Charge coupling in a Ge hole array with remote gates: comments on a response question

THE RESULT
In an infinite uniform chain of dots, each with total capacitance C and with capacitance Cm to each of its two neighbours, two holes n sites apart interact with energy

Vₙ = e² qⁿ / S,  S = √(C² − 4Cm²),  q = (C − S)/(2Cm),  0 < Cm < C/2.

THE QUESTION
The array has Cm/C = 0.4. Its energy scale e²/C is an assumed 1.5 meV. Let Cg be the capacitance from one dot to its gates, which are held at fixed voltage. In which direction, and by how much, do V₀, V₁, V₂ and V₃ move under each of these changes, made one at a time from the same starting point?

A. The gates are made more remote: Cg is halved and Cm is held.
B. Cm is multiplied by 1.1 and Cg is held.
C. Cm is multiplied by 1.1 and C is held.
D. Every capacitance is multiplied by 1.1.
E. A neighbour of the first charged dot is replaced by a grounded conductor with the same link Cm. The second hole sits on the other side, away from the conductor.

COMMENTS ON THE RESULT

1. Beside "total capacitance"
The charge on dot i, at potential φᵢ and with gate voltage Vg, is

Qᵢ = Cg(φᵢ − Vg) + Cm(φᵢ − φᵢ₋₁) + Cm(φᵢ − φᵢ₊₁).

Collecting the terms in φᵢ gives C = Cg + 2Cm. The total therefore contains both neighbour links, and the condition Cm < C/2 says that Cg is positive. Here Cg/C = 0.200.

2. Beside "interaction"
Bringing a charge dQ from ground to dot i costs φᵢ dQ. The potentials are linear in the charges, so integration gives an energy with the quadratic part ½ Σᵢⱼ Qᵢ gᵢⱼ Qⱼ, where gᵢⱼ is the potential on dot i per unit charge on dot j. The gate voltages add terms linear in the charges.

For two different dots, the pairs ij and ji both occur, which cancels the ½. The energy of two holes together, minus the two single-hole energies, plus the energy with neither, is e²gᵢⱼ. For one dot, the corresponding quantity is E(N+1) − 2E(N) + E(N−1) = e²gᵢᵢ. Thus V₀ is this second difference, while the quadratic self-energy of a single hole is V₀/2. The linear gate terms drop out of both differences.

3. Beside "q"
Put a unit charge on site 0 and set Vg = 0. Away from that site, Cgₙ = Cm(gₙ₋₁ + gₙ₊₁), where Cgₙ means C times gₙ. The trial form xⁿ gives

Cm x² − C x + Cm = 0.

The two roots have product 1. A potential that stays bounded along the chain takes the smaller root, q. At site 0, (C − 2Cm q) g₀ = 1, and C − 2Cm q = S, so g₀ = 1/S.

4. Beside "S", a form made for predictions
Substituting C = Cg + 2Cm gives

S² = Cg(Cg + 4Cm),  q + 1/q = 2 + Cg/Cm.

For q between 0 and 1, q + 1/q falls as q rises. A smaller ratio Cg/Cm therefore means a larger q and a longer reach.

5. A sum that settles signs
Add the charge equations of all dots at Vg = 0. The neighbour terms cancel in pairs, which leaves Cg Σφ = Q. Hence the sum of V over all sites, on both sides and including n = 0, is e²/Cg. The links Cm redistribute this sum and leave its value alone.

REASONING BEFORE NUMBERS

6. Change A: all rise, the distant ones by the largest fraction
Halving Cg doubles the sum in comment 5. It also lowers S and raises q. With primes for the changed chain,

Vₙ′/Vₙ = (S/S′)(q′/q)ⁿ.

Both factors exceed 1 for n ≥ 1, and the ratio grows with n.

7. Change B: near falls, far rises
The sum is now fixed. S rises, so V₀ falls; q rises, so the ratio in comment 6 increases with n. Since the sum cannot change, the ratio must pass 1 at some distance. To find where, differentiate the two relations in comment 4 at fixed Cg, using 1/q − q = S/Cm:

d ln q / d ln Cm = Cg/S,
d ln S / d ln Cm = 2CgCm/S²,
d ln Vₙ / d ln Cm = (Cg/S)(n − 2Cm/S).

The sign changes at n = 2Cm/S, which is 1.33 at the start and 1.41 at the end of the step. This threshold grows steadily with Cm, because S/Cm depends on Cg/Cm alone and falls with it. It stays between 1 and 2 throughout, so V₀ and V₁ fall while V₂ and V₃ rise.

The plot below extends change B to larger factors, with Cg held at 0.200 of the starting C and Cm starting at 0.4 of it. V₀ and V₁ fall and V₃ rises over the whole range, while V₂ rises only up to a factor of 2.12, where the threshold 2Cm/S reaches 2, and then turns down.

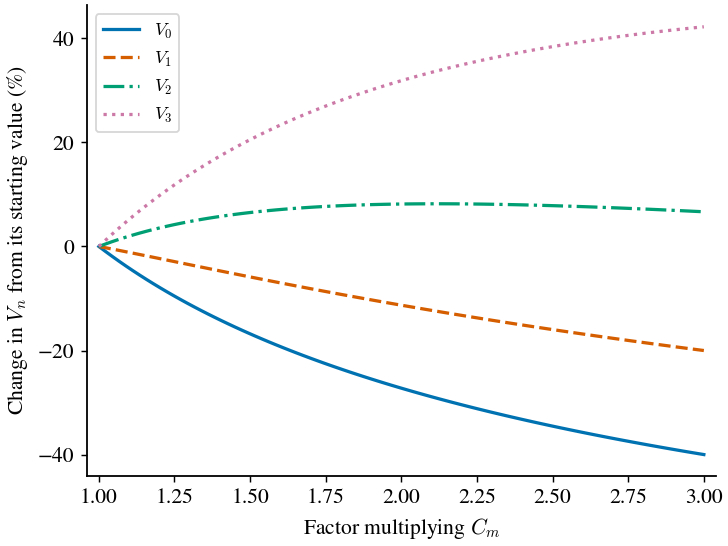

8. Change C: the same link, a different sign
Holding C while Cm grows forces Cg = C − 2Cm down, here to 0.120 C. Now S = √(C² − 4Cm²) falls and q rises, so every Vₙ rises. The response of V₁ to "a larger Cm" has no sign until the held quantity is named.

9. Change D: equal fractional falls
q depends on a ratio of capacitances and stays put. S scales with the capacitances, so every Vₙ is divided by 1.1.

10. Change E: equal fractional falls again
Put the hole on site 1 and the conductor on site 0. In the infinite chain, a fictitious charge −e on site −1 makes the potential at site 0 vanish and leaves the equations at sites 1, 2, 3, … intact. At site 1 + n, the interaction becomes

e²(qⁿ − qⁿ⁺²)/S = (1 − q²)Vₙ.

The conductor lowers every listed interaction by the same fraction, q².

CALCULATION

11. Starting values
S/C = 0.600 and q = 0.500. In this model:

V₀ = 2.50 meV
V₁ = 1.25 meV
V₂ = 0.625 meV
V₃ = 0.312 meV

12. Changes in percent (a minus sign is a fall)

A: V₀ 45.5; V₁ 77.4; V₂ 116.3; V₃ 163.7
B: V₀ -4.2; V₁ -1.1; V₂ 2.0; V₃ 5.2
C: V₀ 26.3; V₁ 50.7; V₂ 79.9; V₃ 114.6
D: -9.1 for all four
E: -25.0 for all four

These percentages follow from Cm/C and the stated changes; the assumed energy scale cancels from them.

13. Reading A through the decay length
Writing qⁿ = exp(−n/ℓ) gives ℓ = 1/ln(1/q), measured in sites. Change A takes ℓ from 1.44 to 2.02. The fractional rise in V₀ comes from S alone; the additional fractional rise at larger n comes from ℓ.

14. Reading B against C
Both changes multiply Cm by the same factor. In B, V₁ moves from 1.25 to 1.24 meV; in C, it moves to 1.88 meV. The difference is the gate capacitance, held in B and reduced in C.